\section*{Fermi-level cusps of a free-electron metal film}

A metal film that grows layer by layer gains one layer spacing in thickness with each completed layer. Its electrons are confined along the growth direction, so their energies depend on this thickness. The derivation below gives the Fermi energy of such a film, locates the thicknesses at which a new subband begins to fill, and shows that the Fermi energy has a peak with a break in slope at each of them.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The electrons are independent, have mass $m$ and spin degeneracy 2, and are at zero temperature.
\item The potential is zero for $0<z<L$ and infinite outside. All energies are measured from this flat floor.
\item The film is uniform in its plane. Its area $A$ is large, with periodic boundary conditions, so that sums over in-plane wave vectors become integrals.
\item The film holds $n_s$ electrons per area. During growth the mean electron density $n$ stays fixed, so $n_s=nL$.
\item The thickness $L$ is first treated as continuous. A film of $\nu$ whole layers with spacing $d$ has $L=\nu d$.
\end{enumerate}

\subsection*{Step 1: subbands}

The wave function is a product of an in-plane plane wave and a function $\varphi(z)$ that obeys
\begin{equation}
-\frac{\hbar^2}{2m}\varphi''=\varepsilon\varphi,\qquad \varphi(0)=\varphi(L)=0 .
\end{equation}
For $\varepsilon\le 0$ the solutions are linear or hyperbolic, and two zeros force them to vanish identically. For $\varepsilon>0$ the condition at $z=0$ leaves $\varphi\propto\sin qz$, and the condition at $z=L$ requires $qL=j\pi$ with $j=1,2,3,\dots$ The energies are therefore
\begin{equation}
E_j(k)=E_1j^2+\frac{\hbar^2k^2}{2m},\qquad E_1=\frac{\pi^2\hbar^2}{2mL^2},
\label{eq:subbands}
\end{equation}
where $k$ is the magnitude of the in-plane wave vector. Each $j$ labels one subband, whose lower edge is $E_1j^2$.

\subsection*{Step 2: electrons in one subband}

Periodic boundary conditions give $A/(2\pi)^2$ wave vectors per unit area of the $k$ plane. If the Fermi energy $E_F$ lies above the edge of subband $j$, the states are filled up to $k_j$, where $\hbar^2k_j^2/2m=E_F-E_1j^2$. With two spin states, the number of electrons per film area is
\begin{equation}
n_j=2\int_0^{k_j}\frac{2\pi k\,dk}{(2\pi)^2}=\frac{k_j^2}{2\pi}
=\frac{m}{\pi\hbar^2}\left(E_F-E_1j^2\right).
\label{eq:nj}
\end{equation}
A subband whose edge lies at or above $E_F$ holds no electrons.

\subsection*{Step 3: the Fermi energy for $N$ occupied subbands}

Let subbands $1$ to $N$ be occupied. Summing \eqref{eq:nj} over them gives
\begin{equation}
n_s=\frac{m}{\pi\hbar^2}\left[NE_F-E_1\sum_{j=1}^{N}j^2\right],\qquad
\sum_{j=1}^{N}j^2=\frac{N(N+1)(2N+1)}{6}.
\end{equation}
Solving for the Fermi energy gives
\begin{equation}
E_F^{(N)}=\frac{\pi\hbar^2n_s}{mN}+E_1\frac{(N+1)(2N+1)}{6}.
\label{eq:EF}
\end{equation}
The second term is the mean of the occupied subband edges. The first is the mean height of the Fermi energy above those edges.

\subsection*{Step 4: which $N$ applies}

The total electron number per area is a continuous function of $E_F$. It is zero up to $E_1$ and strictly increasing above it, so each $n_s>0$ belongs to one Fermi energy and one $N$. Subband $N+1$ is about to fill when $E_F=E_1(N+1)^2$. At that point
\begin{equation}
\frac{\pi\hbar^2n_s}{m}=E_1\sum_{j=1}^{N}\left[(N+1)^2-j^2\right]
=E_1\frac{N(N+1)(4N+5)}{6}.
\label{eq:threshold}
\end{equation}
The last form follows from $N(N+1)^2-N(N+1)(2N+1)/6$ by taking out the factor $N(N+1)/6$, which leaves $6(N+1)-(2N+1)=4N+5$.

Inserting $E_1$ and $n_s=nL$ turns \eqref{eq:threshold} into a condition on thickness:
\begin{equation}
L_N^3=\frac{\pi N(N+1)(4N+5)}{12\,n}.
\label{eq:LN}
\end{equation}
With $L_0=0$, the film has $N$ occupied subbands for $L_{N-1}<L\le L_N$. The right side of \eqref{eq:LN} increases with $N$, so these intervals follow one another without gap or overlap.

\subsection*{Step 5: continuity and the break in slope}

Equation \eqref{eq:EF}, written for $N$ and for $N+1$ subbands at the same $L$, gives
\begin{equation}
E_F^{(N+1)}-E_F^{(N)}=\frac{E_1(N+1)^2-E_F^{(N)}}{N+1}.
\end{equation}
At $L_N$ the numerator vanishes. The two branches meet there, and $E_F(L)$ is continuous.

For the slope, insert $n_s=nL$ in \eqref{eq:EF} and use $dE_1/dL=-2E_1/L$:
\begin{equation}
\frac{dE_F^{(N)}}{dL}=\frac{\pi\hbar^2n}{mN}-\frac{E_1}{L}\,\frac{(N+1)(2N+1)}{3}.
\label{eq:slope}
\end{equation}
At $L_N$, equation \eqref{eq:threshold} replaces $\pi\hbar^2n/m$ by $E_1N(N+1)(4N+5)/(6L)$. The slope just below the threshold, where $N$ subbands are occupied, is
\begin{equation}
\left.\frac{dE_F}{dL}\right|_{L_N^-}
=\frac{E_1(N+1)}{6L}\left[(4N+5)-2(2N+1)\right]
=+\frac{(N+1)E_1}{2L}.
\label{eq:left}
\end{equation}
Just above it, $N+1$ subbands are occupied. Replacing $N$ by $N+1$ in \eqref{eq:slope}, while keeping the same threshold value of $n$, gives
\begin{equation}
\left.\frac{dE_F}{dL}\right|_{L_N^+}
=\frac{E_1}{6L}\left[N(4N+5)-2(N+2)(2N+3)\right]
=-\frac{(3N+4)E_1}{2L}.
\label{eq:right}
\end{equation}
In \eqref{eq:left} and \eqref{eq:right}, $L=L_N$ and $E_1$ is taken at that thickness. The Fermi energy rises up to the threshold and falls after it. Each threshold is therefore an upward-pointing cusp, with the slope change
\begin{equation}
\Delta\!\left(\frac{dE_F}{dL}\right)=-\frac{(4N+5)E_1}{2L}.
\label{eq:jump}
\end{equation}

The premise $n_s=nL$ matters here. If $L$ is varied at fixed $n_s$ instead, the first term of \eqref{eq:EF} is constant on each branch. The slopes at the threshold are then $-(N+1)(2N+1)E_1/(3L)$ below and $-(N+2)(2N+3)E_1/(3L)$ above. Their difference is $-(4N+5)E_1/(3L)$. The slope still breaks, but $E_F$ falls on both sides and there is no peak.

\subsection*{Step 6: between the cusps, and the thick-film limit}

Return to fixed $n$. On one branch, $E_F^{(N)}$ is the sum of a term proportional to $L$ and a term proportional to $1/L^2$. It is convex and has one minimum. Setting \eqref{eq:slope} to zero gives its position, and \eqref{eq:EF} then gives its value:
\begin{equation}
L_{\min}^3=\frac{\pi N(N+1)(2N+1)}{6n},\qquad
E_{\min}=E_1(L_{\min})\frac{(N+1)(2N+1)}{2}.
\label{eq:min}
\end{equation}
The value follows because the linear term at the minimum equals twice the $1/L^2$ term, so the sum is three times the latter. The minimum lies inside the interval of its branch, since
\begin{equation}
(N-1)(4N+1)<2(N+1)(2N+1)<(N+1)(4N+5).
\end{equation}

The reference value is the bulk Fermi energy at the same density. Filling a sphere of radius $k_b$ with two electrons per wave vector gives $n=k_b^3/(3\pi^2)$, hence
\begin{equation}
k_b=(3\pi^2n)^{1/3},\qquad E_b=\frac{\hbar^2k_b^2}{2m}.
\end{equation}
Combining this with \eqref{eq:LN} and \eqref{eq:min} yields two ratios:
\begin{equation}
\frac{E_F(L_N)}{E_b}=\left[\frac{(N+1)^2}{N\left(N+\frac54\right)}\right]^{2/3},\qquad
\frac{E_{\min}}{E_b}=\left[\frac{(N+1)(2N+1)}{2N^2}\right]^{1/3}.
\label{eq:ratios}
\end{equation}
The second ratio exceeds 1 for every $N$. Since no point of a branch lies below its minimum, the film's Fermi energy lies above $E_b$ at every thickness. Both ratios tend to 1 as $N$ grows, so the oscillating curve approaches the bulk value.

The cusp spacing follows from \eqref{eq:LN} in the form
\begin{equation}
\frac{k_bL_N}{\pi}=\left[N(N+1)\left(N+\tfrac54\right)\right]^{1/3}
=N+\tfrac34+O\!\left(\tfrac1N\right).
\end{equation}
The difference between successive cusps thus tends to $\pi/k_b$, half the bulk Fermi wavelength.

\subsection*{Numerical illustration: a five-layer Pb(111) model film}

Take a hard-wall model of a Pb(111) film with $\nu=5$ layers. The layer spacing $d=0.29$ nm and the electron density $n=130$ nm$^{-3}$ are assumed parameters, and $m$ is the free-electron mass. The results are those of this model.

The thickness is $L=\nu d=1.45$ nm. Equation \eqref{eq:LN} places this value between two successive thresholds, $L_{N-1}=1.35$ nm and $L_N=1.55$ nm, with $N=7$. The film therefore has 7 occupied subbands.

The confinement energy is $E_1=0.179$ eV, and \eqref{eq:EF} gives
\begin{equation}
E_F=6.446\ \text{eV}+3.577\ \text{eV}=10.023\ \text{eV}.
\end{equation}
The bulk value at the same density is $E_b=9.358$ eV, so the film's Fermi energy lies 0.666 eV above it. The surrounding part of the curve is as follows.

\begin{center}
\begin{tabular}{lcc}
Point on the curve & $L/d$ & $E_F$ (eV)\\
\hline
Lower cusp, $L_{N-1}$ & 4.65 & 10.131\\
Five-layer film & 5.00 & 10.023\\
Minimum of the branch & 5.18 & 10.011\\
Upper cusp, $L_N$ & 5.34 & 10.021\\
\end{tabular}
\end{center}

At the lower cusp, the slope changes from a rise of 0.537 eV/nm to a fall of 1.69 eV/nm. The five-layer film lies on the falling part of the branch, between this cusp and the minimum. Both neighbouring cusps fall at fractional layer numbers, so a film of whole layers samples the curve beside these peaks.

Step 5, the continuity and the break in slope, is illustrated here at the lower cusp: the Fermi energy and the two branches of \eqref{eq:EF} that meet there are plotted against $L/d$, with $d=0.29$ nm and $n=130$ nm$^{-3}$ held fixed. The branches for 6 and 7 occupied subbands cross at $L/d=4.65$. The film follows the lower branch on each side, so its Fermi energy rises gently to the crossing and falls more steeply after it.

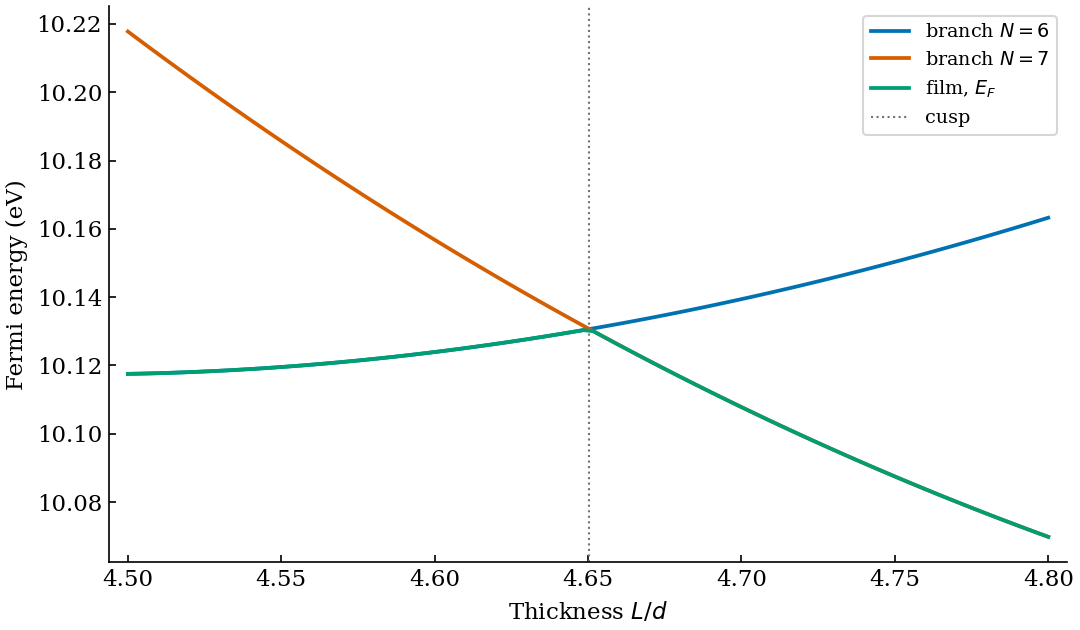

